## Appendix: Maximum crystallisation velocity of an undercooled melt

### Problem

A laser pulse has melted the surface of a crystal to a depth $d$. After the pulse the crystal regrows from the solid beneath, behind a planar interface of temperature $T$ whose velocity $v$ is counted positive for growth. The system is a model of GaAs treated as a congruently freezing melt: liquid and solid have the same composition and are described as one component, with an average atom as the growth unit. Energies are counted per atom, not per Ga–As pair. The symbol $k$ denotes Boltzmann's constant, and $h>0$ is the enthalpy of fusion per atom.

The model rests on four premises.

1. The pressure is constant, and liquid and solid have the same heat capacity and the same number density $n$. One atomic layer has the thickness $a=n^{-1/3}$.
2. Atoms join the crystal independently at a fraction $f$ of the interface sites, with attempt frequency $\nu$, over a barrier $Q>0$ measured from the liquid state. The quantities $f$, $\nu$ and $Q$ do not depend on temperature. Attachment and detachment obey detailed balance.
3. No crystal nucleates within the melt, and no other solid phase forms.
4. The melt has the uniform temperature $T$ and loses heat through the interface alone. The solid has the thermal conductivity $\kappa$, and its temperature gradient at the interface is held at the magnitude $G$.

| Quantity | Value | Status |
|---|---|---|
| Melting temperature $T_m$ | 1500 K | assumed |
| Enthalpy of fusion $h$ | 0.5 eV | assumed |
| Attachment barrier $Q$ | 0.4 eV | assumed |
| Number density $n$ | 4 × 10²⁸ m⁻³ | assumed |
| Fraction of growth sites $f$ | 0.25 | assumed |
| Thermal conductivity $\kappa$ | 10 W/(m K) | assumed |
| Transverse optical (TO) phonon wavenumber $\tilde\nu_{\mathrm{TO}}$ of solid GaAs | 271 cm⁻¹ | compiled value (Han 2011; temperature not stated) |
| Melt depth $d$ | 200 nm | given |
| Temperature gradient $G$ | 1 K/nm | given |

The attempt frequency is assumed to equal the TO frequency, $\nu=c\,\tilde\nu_{\mathrm{TO}}$, where $c$ is the speed of light. Because they rest on assumed parameters, the temperatures and velocities found below belong to the model and are not properties of GaAs.

**(a)** Derive the growth law $v(T)$.

**(b)** Find the temperature $T^*$ of fastest growth and the velocity $v_{\max}$ reached there.

**(c)** Evaluate both, and compare $v_{\max}$ with the linear extrapolation of the growth law from $T_m$.

**(d)** Repeat the evaluation for assumed barriers of 0.2 eV and 0.6 eV.

**(e)** Find the largest gradient that permits growth at constant temperature. For the given gradient, find the stable interface temperature and the regrowth time at that temperature.

### Solution

**(a) Growth law.** Let $\Delta g=h-Ts$ be the Gibbs energy per atom of the liquid minus that of the solid, with $s$ the entropy of fusion per atom. Equal heat capacities make $h$ and $s$ independent of temperature. The phases coexist at $T_m$, so that $s=h/T_m$ and

$$
\Delta g=h\left(1-\frac{T}{T_m}\right),\qquad
\frac{\Delta g}{kT}=\frac{h}{k}\left(\frac1T-\frac1{T_m}\right).
\tag{1}
$$

At a growth site, atoms attach at the rate $r_+=\nu\exp(-Q/kT)$. Detailed balance fixes the rate of detachment as $r_-=r_+\exp(-\Delta g/kT)$. A net gain of one atom per interface site advances the interface by $a$, and a fraction $f$ of the sites takes part. Hence $v=fa\,(r_+-r_-)$, or

$$
v(T)=v_0\,e^{-Q/kT}\left\{1-\exp\left[-\frac hk\left(\frac1T-\frac1{T_m}\right)\right]\right\},
\qquad v_0=fa\nu .
\tag{2}
$$

The velocity is negative above $T_m$, zero at $T_m$ and positive below it. On cooling below $T_m$ the factor in braces rises while the Arrhenius factor falls.

**(b) Position and height of the maximum.** Define

$$
u=\frac hk\left(\frac1T-\frac1{T_m}\right),\qquad
q=\frac Qh,\qquad
w=v_0\,e^{-Q/kT_m}.
$$

The dimensionless variable $u$ increases monotonically from zero to infinity as $T$ falls from $T_m$ to zero. Since $Q/kT=Q/kT_m+qu$, Eq. (2) becomes

$$
v=w\,e^{-qu}\left(1-e^{-u}\right),
\tag{3}
$$

with the derivative

$$
\frac{dv}{du}=w\,e^{-qu}\left[(1+q)\,e^{-u}-q\right].
\tag{4}
$$

The square bracket decreases strictly from $1$ at $u=0$ towards $-q$ at large $u$. It therefore has a single zero $u^*$, at which it changes from positive to negative, and this zero is the global maximum of $v$. It satisfies

$$
e^{-u^*}=\frac{q}{1+q}=\frac{Q}{Q+h},\qquad
u^*=\ln\left(1+\frac hQ\right).
$$

Returning to the temperature gives

$$
\boxed{\frac1{T^*}=\frac1{T_m}+\frac kh\ln\left(1+\frac hQ\right)}
\tag{5}
$$

At this point the two factors of Eq. (3) are $1-e^{-u^*}=h/(Q+h)$ and $e^{-qu^*}=[Q/(Q+h)]^{Q/h}$, so that

$$
\boxed{v_{\max}=v_0\,e^{-Q/kT_m}\,\frac{h}{Q+h}\left(\frac{Q}{Q+h}\right)^{Q/h}}
\tag{6}
$$

Equations (5) and (6) hold under premises 1 to 3. The prefactor $v_0$ scales the height of the maximum and does not enter its position, so $T^*$ is independent of $f$, $a$ and $\nu$.

**(c) Numerical values.** The attempt frequency is

$\nu$ = (2.998 × 10¹⁰ cm/s) × (271 cm⁻¹) = 8.12 × 10¹² s⁻¹.

The layer thickness is $a=n^{-1/3}$ = 0.292 nm, which gives

$v_0$ = 0.25 × (2.92 × 10⁻¹⁰ m) × (8.12 × 10¹² s⁻¹) = 594 m/s.

With $k$ = 8.617 × 10⁻⁵ eV/K, the thermal energy at the melting point is $kT_m$ = 0.1293 eV. Then $Q/kT_m$ = 3.095 and $w$ = 26.9 m/s. The ratio of the two energies is $q$ = 0.80, for which $u^*$ = 0.8109. Equation (5) reads

$1/T^*$ = 6.667 × 10⁻⁴ K⁻¹ + (1.723 × 10⁻⁴ K⁻¹) × 0.8109 = 8.064 × 10⁻⁴ K⁻¹.

The model thus grows fastest at **$T^*$ = 1240 K**, an undercooling of $T_m-T^*$ = 260 K. Equation (6), with its last two factors in the order written, gives

$v_{\max}$ = (26.9 m/s) × 0.556 × 0.523 = **7.81 m/s**.

To first order in the undercooling, $u=h(T_m-T)/kT_m^2$ and Eq. (3) reduces to $v=wu$. The tangent to the growth law at $T_m$ is therefore

$$
v_{\mathrm{lin}}=\mu\,(T_m-T),\qquad \mu=\frac{wh}{kT_m^2}.
\tag{7}
$$

The kinetic coefficient is $\mu$ = 0.0694 m/(s K). Extrapolated to $T^*$, the tangent gives 18.0 m/s, which exceeds $v_{\max}$ by a factor of 2.31.

**(d) Dependence on the barrier.** Hold $v_0$, $h$ and $T_m$ fixed. The logarithm in Eq. (5) decreases with increasing $Q$, so a higher barrier moves $T^*$ towards $T_m$. Because $\partial v/\partial T=0$ at the maximum, this shift does not contribute to the first derivative of $v_{\max}$, and Eq. (2) gives

$$
\frac{d\ln v_{\max}}{dQ}=\left.\frac{\partial\ln v}{\partial Q}\right|_{T=T^*}=-\frac1{kT^*}.
\tag{8}
$$

A higher barrier therefore lowers the maximum. Equations (5) and (6) yield the following values.

| $Q$ (eV) | $T^*$ (K) | $T_m-T^*$ (K) | $v_{\max}$ (m/s) |
|---|---|---|---|
| 0.2 | 1133 | 367 | 54.7 |
| 0.4 | 1240 | 260 | 7.81 |
| 0.6 | 1297 | 203 | 1.26 |

**(e) Heat balance.** Return to $Q$ = 0.4 eV. Per unit area, freezing releases latent heat at the rate $nhv$, and the solid carries away the flux $\kappa G$. If $C>0$ is the heat capacity per unit area of the remaining melt, premise 4 gives

$$
C\,\frac{dT}{dt}=nh\,v(T)-\kappa G .
\tag{9}
$$

Growth at constant temperature requires $v(T)=v_G$, where $v_G=\kappa G/nh$. This equation has a solution if $v_G\le v_{\max}$ and none otherwise, so the largest admissible gradient is

$$
G_c=\frac{nh\,v_{\max}}{\kappa}.
\tag{10}
$$

With $nh$ = 3.20 × 10⁹ J/m³,

$G_c$ = (3.20 × 10⁹ J/m³) × (7.81 m/s) / (10 W m⁻¹ K⁻¹) = **2.50 K/nm**.

For $G>G_c$ the right side of Eq. (9) is negative at every temperature. The melt then cools for as long as it lasts, and once it is below $T^*$ further cooling slows the interface.

The given gradient lies below $G_c$. It draws the flux $\kappa G$ = 1.00 × 10¹⁰ W/m², which corresponds to $v_G$ = 3.12 m/s. By Eq. (3) the stationary states are the roots of $e^{-qu}(1-e^{-u})=v_G/w$, whose right side is 0.116. There is one root on each side of $u^*$, and numerical solution gives $u_1$ = 0.139 and $u_2$ = 2.60. From $1/T=1/T_m+ku/h$, the corresponding temperatures are $T_1$ = 1448 K and $T_2$ = 898 K.

To first order, a deviation $\delta T$ from either state obeys

$$
C\,\frac{d\,\delta T}{dt}=nh\,\frac{dv}{dT}\,\delta T .
\tag{11}
$$

Since $u$ decreases with increasing $T$, Eq. (4) makes $dv/dT$ negative at $T_1>T^*$ and positive at $T_2<T^*$. A deviation decays at $T_1$ and grows at $T_2$. The stable state is therefore **$T_1$ = 1448 K**, an undercooling of 52 K.

The growth velocity rises from zero at $T_m$ = 1500 K to its maximum of 7.81 m/s at $T^*$ (vertical line) and falls again on further cooling, as the plot of Eq. (2) for $Q$ = 0.4 eV, $h$ = 0.5 eV and $v_0$ = 594 m/s shows. The horizontal line marks the velocity $v_G$ required by $G$ = 1 K/nm and cuts the curve at the stable state $T_1$, to the right of the maximum, and at the unstable state $T_2$, to its left. A steeper gradient raises this line, until the two intersections merge at $T^*$ for $G=G_c$.

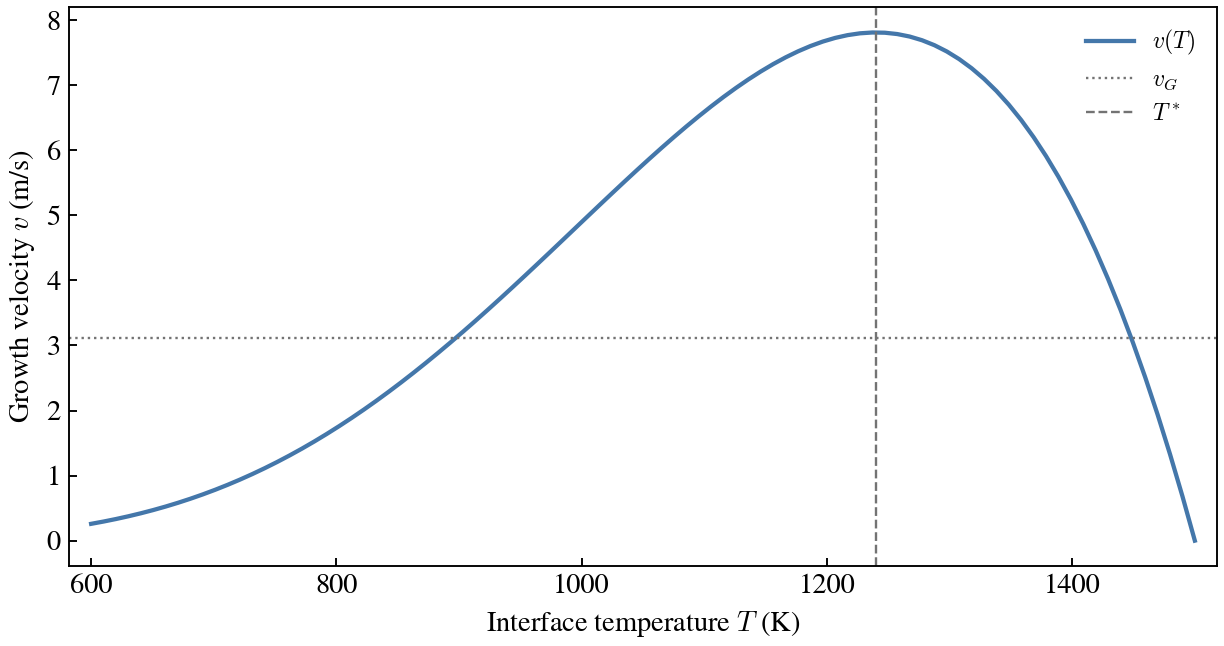

At this temperature the layer regrows in the time

$d/v_G$ = (200 nm) / (3.12 m/s) = **64.1 ns**.

Because $v\le v_{\max}$ at every temperature, no cooling history allows the model's interface to cross the same layer in less than $d/v_{\max}$ = 25.6 ns.